Mean stress in an oxide that relaxes while it grows

The statement. A film grows from zero thickness at a constant rate v. Each new layer forms at stress s₀ and then relaxes with time constant τ. At time t the thickness-averaged stress is s₀(τ/t)[1 − exp(−t/τ)], and the film force saturates at s₀vτ.

Beside "a film": which stress is meant?

Take a flat, isotropic film at constant temperature, bonded to a substrate that is rigid in its plane, and consider points far from any edge. Axes 1 and 2 lie in the plane. Axis 3, with coordinate z, points from the substrate to the free surface. Tension counts as positive. We assume small strains and static equilibrium without body forces.

Nothing varies along the plane, so equilibrium reduces to ∂σᵢ₃/∂z = 0. The outer surface carries no traction, hence σ₁₃ = σ₂₃ = σ₃₃ = 0 at every depth. With no preferred direction in the plane, what remains is the equal biaxial stress σ₁₁ = σ₂₂ = σ. The layers therefore exert no traction on one another, and the bond to the substrate holds the in-plane strain of each at the value it had on formation. Each layer can be treated by itself.

Beside "forms at stress s₀": what is being assumed?

Let the film have Young's modulus E and Poisson's ratio ν. For the stress state just found, Hooke's law gives an in-plane elastic strain (1 − ν)σ/E = σ/M, where M = E/(1 − ν) is the biaxial modulus. The premise is that every layer is born with the same in-plane elastic strain s₀/M. The rest of the volume change of the oxidation reaction is taken to go into thickness, and is counted in the growth rate. Thus s₀ is a parameter of the model, negative for a layer born in compression.

Beside "relaxes with time constant τ": which time constant?

Take the oxide to be a Maxwell material: its strain rate is an elastic part plus a volume-conserving viscous part, with a shear viscosity η that is independent of stress, age and position. With repeated indices summed,

dεᵢⱼ/dt = (1/E) d[(1 + ν)σᵢⱼ − νδᵢⱼσₖₖ]/dt + (σᵢⱼ − δᵢⱼσₖₖ/3)/(2η).   (1)

Here σₖₖ = 2σ, so the 11 component of the last bracket is σ − 2σ/3 = σ/3, and

dε₁₁/dt = (1/M) dσ/dt + σ/(6η).   (2)

The substrate makes the left side zero, which leaves dσ/dt = −Mσ/(6η). A layer of age a, starting from s₀, then carries

σ = s₀ exp(−a/τ),   τ = 6η/M.   (3)

In terms of the shear modulus G = E/[2(1 + ν)], this is τ = [3(1 − ν)/(1 + ν)] η/G. The film's time constant differs from the shear relaxation time η/G by the factor in square brackets.

Beside "each new layer": does it keep its thickness?

The viscous term of (1) has zero trace, so dεₖₖ/dt = [2(1 − 2ν)/E] dσ/dt. The in-plane strains are fixed, so this volume change is all a change of thickness. As σ goes from s₀ to zero, the thickness of a layer changes by a fraction of magnitude 2(1 − 2ν)|s₀|/E. The small-strain premise requires this to be much less than 1, and we accordingly give each layer its thickness at formation.

Beside "thickness-averaged": how does depth become time?

Define the film force F as the integral of σ over the thickness h. It is a force per unit width, and the mean stress is ⟨σ⟩ = F/h. Allow for the moment any growth rate u(t) = dh/dt, with h(0) = 0. The layer formed between t′ and t′ + dt′ has thickness u(t′)dt′, and at time t its age is t − t′. Adding the layers with the stress (3) gives

F(t) = s₀ ∫₀ᵗ u(t′) exp[−(t − t′)/τ] dt′.   (4)

For u = v, substitute a = t − t′. The integral of exp(−a/τ) from 0 to t is τ[1 − exp(−t/τ)], so

F(t) = s₀vτ [1 − exp(−t/τ)].   (5)

Division by h = vt gives the mean stress,

⟨σ⟩ = s₀ (τ/t) [1 − exp(−t/τ)].   (6)

The order in which the layers are stacked does not enter (4), but it fixes the stress profile. In our model of oxidation, new oxide forms at the silicon interface and lifts the older oxide. With z measured from the moving interface, the layer at z has age z/v, and

σ(z) = s₀ exp(−z/ℓ),   ℓ = vτ,   0 ≤ z ≤ h.

The stress is largest in magnitude at the interface and decays outward over the length ℓ.

Beside the formula: why is the decay not exponential?

Put x = t/τ and w = z/h. Then ⟨σ⟩/s₀ = (1 − e⁻ˣ)/x is the integral of exp(−xw) over w from 0 to 1. The integrand falls as x rises, so the mean stress decreases steadily in magnitude. For w < 1 the integrand exceeds e⁻ˣ, so the mean stress stays above, in magnitude, that of a film formed all at once at t = 0.

For small x, expansion gives ⟨σ⟩/s₀ = 1 − x/2 + x²/6 − …, where the term x/2 is the mean age t/2 in units of τ. Solving (1 − e⁻ˣ)/x = 1/2 shows that the mean stress has halved at t = 1.59 τ. For large x, ⟨σ⟩ approaches s₀τ/t = s₀ℓ/h: a fixed force is being divided by a growing thickness.

Beside "saturates": what is in balance?

Differentiate (4). The upper limit contributes s₀u and the exponential contributes −F/τ:

dF/dt = s₀u − F/τ.   (7)

New oxide adds force at the rate s₀u, and viscous flow removes it at the rate F/τ. For u = v the two cancel at

F∞ = s₀vτ = s₀ℓ,

which is also the limit of (5) as t → ∞. The saturated force equals that of an unrelaxed film of thickness ℓ. It is sustained by growth: if growth stops while the temperature is held, (7) with u = 0 makes F decay exponentially with time constant τ.

The falling mean stress ⟨σ⟩/s₀ and the rising force F/F∞, plotted against t/τ for growth at constant rate, cross at t = τ, where h = ℓ and both equal 0.632. Beyond this the force levels off, and the mean stress approaches s₀τ/t. It decays far more slowly than the stress s₀ exp(−t/τ) of the oldest layer, shown for comparison, because growth keeps adding unrelaxed oxide.

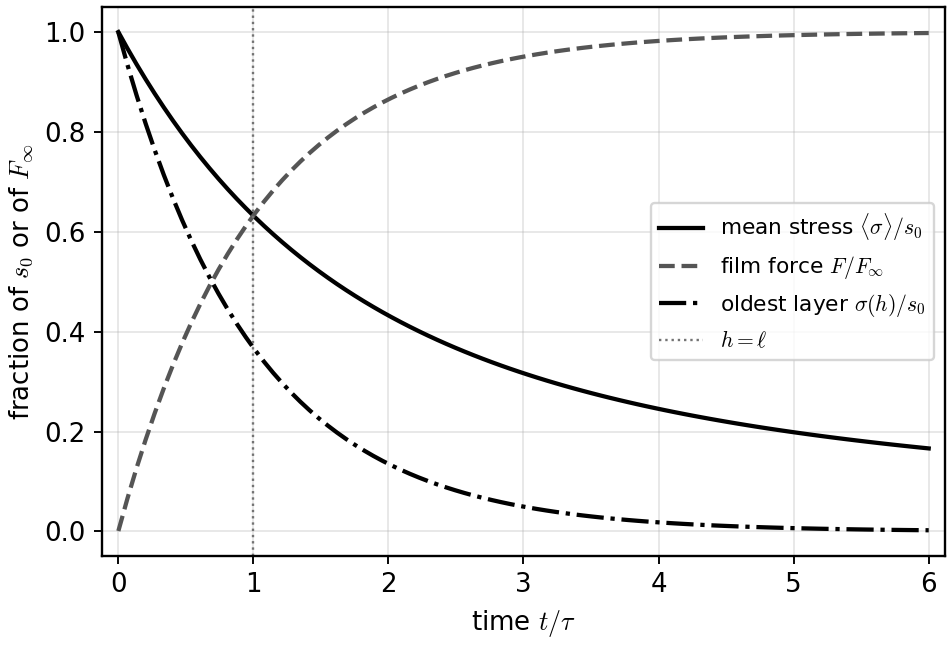

Beside "film force": is its slope the stress of the newest layer?

The newest layer carries s₀, whereas (5) with t = h/v gives

dF/dh = s₀ exp(−h/ℓ) = σ(h).

The slope is the stress of the oldest layer. At constant rate the profile σ(z) does not change with time, so further growth extends it at its old end. At h = 0 the slope is s₀, and the initial tangent F = s₀h meets the plateau at h = ℓ. A curve of force against thickness thus determines s₀ and ℓ, and with v known it determines τ = ℓ/v.

Beside "constant rate": how long does the linear regime last?

Take the Deal–Grove law, which assumes quasi-steady diffusion of oxidant through the film and a first-order reaction at the interface. For zero initial thickness it reads h² + Ah = Bt, with constants A and B. Completing the square gives (A + 2h)² = A² + 4Bt, so

u = B/(A + 2h) = v/√(1 + 4vt/A),   v = B/A.

At all times up to t, the rate lies between u(t) and v. The exponential in (4) is positive, so the force F* under this law and the constant-rate force F of (5), at the same time t, satisfy

1 − 2vt/A ≤ 1/√(1 + 4vt/A) ≤ F*/F ≤ 1.   (8)

The first inequality holds because the convex function 1/√(1 + q) lies above its tangent 1 − q/2. Equation (5) therefore overstates the magnitude of the force by at most the fraction 2vt/A of its own value. A plateau at s₀vτ appears in the window τ ≪ t ≪ A/(2v), which exists if ℓ ≪ A/2.

Beside "rigid substrate": what does the force do to the wafer?

Let the oxide grow on one face of a free elastic wafer of constant thickness H ≫ h and biaxial modulus Mₛ, and use linear plate theory, with deflections small compared with H. Measure y from the midplane toward the film. The wafer's in-plane strain is ε₀ − κy, where the curvature κ is positive when the film side is concave. Force balance gives MₛHε₀ + F = 0. Moment balance about the midplane gives −MₛκH³/12 + FH/2 = 0. The latter is Stoney's relation,

κ = 6F/(MₛH²),   (9)

so the curvature saturates together with the force.

The strain of the wafer under the film is ε₀ − κH/2 = −4F/(MₛH). Putting its rate on the left of (2) and integrating over the film adds the term −[4Mh/(MₛH)] dF/dt to the right of (7). The rigid-substrate premise is thus the condition 4Mh/(MₛH) ≪ 1.

For a cubic crystal with a (001) face and equal in-plane strains ε, zero normal stress requires ε₃₃ = −2(C₁₂/C₁₁)ε. The in-plane stress is (C₁₁ + C₁₂)ε + C₁₂ε₃₃, whence Mₛ = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Numerical illustration: linear-regime wet oxidation of silicon at 950 °C

For a model oxide at this temperature, assume v = 0.1 nm/s, s₀ = −500 MPa, E = 70 GPa, ν = 0.2, η = 2.0 × 10¹² Pa·s and A = 600 nm. The (001) wafer is 0.5 mm thick. For silicon take C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018, temperature not stated), and assume that they hold at the growth temperature. The results are those of this model.

The moduli are M = 87.5 GPa and Mₛ = 180 GPa. Equation (3) gives τ = 137 s, so ℓ = 13.7 nm and F∞ = −6.86 N/m. Equations (5) and (6) give:

t = 50 s:  h = 5 nm,  ⟨σ⟩ = −419 MPa,  F = −2.09 N/m
t = 100 s:  h = 10 nm,  ⟨σ⟩ = −355 MPa,  F = −3.55 N/m
t = 200 s:  h = 20 nm,  ⟨σ⟩ = −263 MPa,  F = −5.26 N/m
t = 400 s:  h = 40 nm,  ⟨σ⟩ = −162 MPa,  F = −6.49 N/m

The premises can be checked at the last of these times. The thickness of a layer changes by at most 0.86 %, and 4Mh/(MₛH) = 1.6 × 10⁻⁴; both are small. The bound (8) places F*/F between 0.889 and 1, and numerical integration of (4) with the Deal–Grove rate gives 0.918.

After 400 s of growth at constant rate, the mean stress has fallen to 32.4 % of s₀, while the force has reached 94.6 % of its saturation value. By (9) the wafer then has a curvature of −8.64 × 10⁻⁴ m⁻¹, with the oxide side convex, against a saturation value of −9.13 × 10⁻⁴ m⁻¹.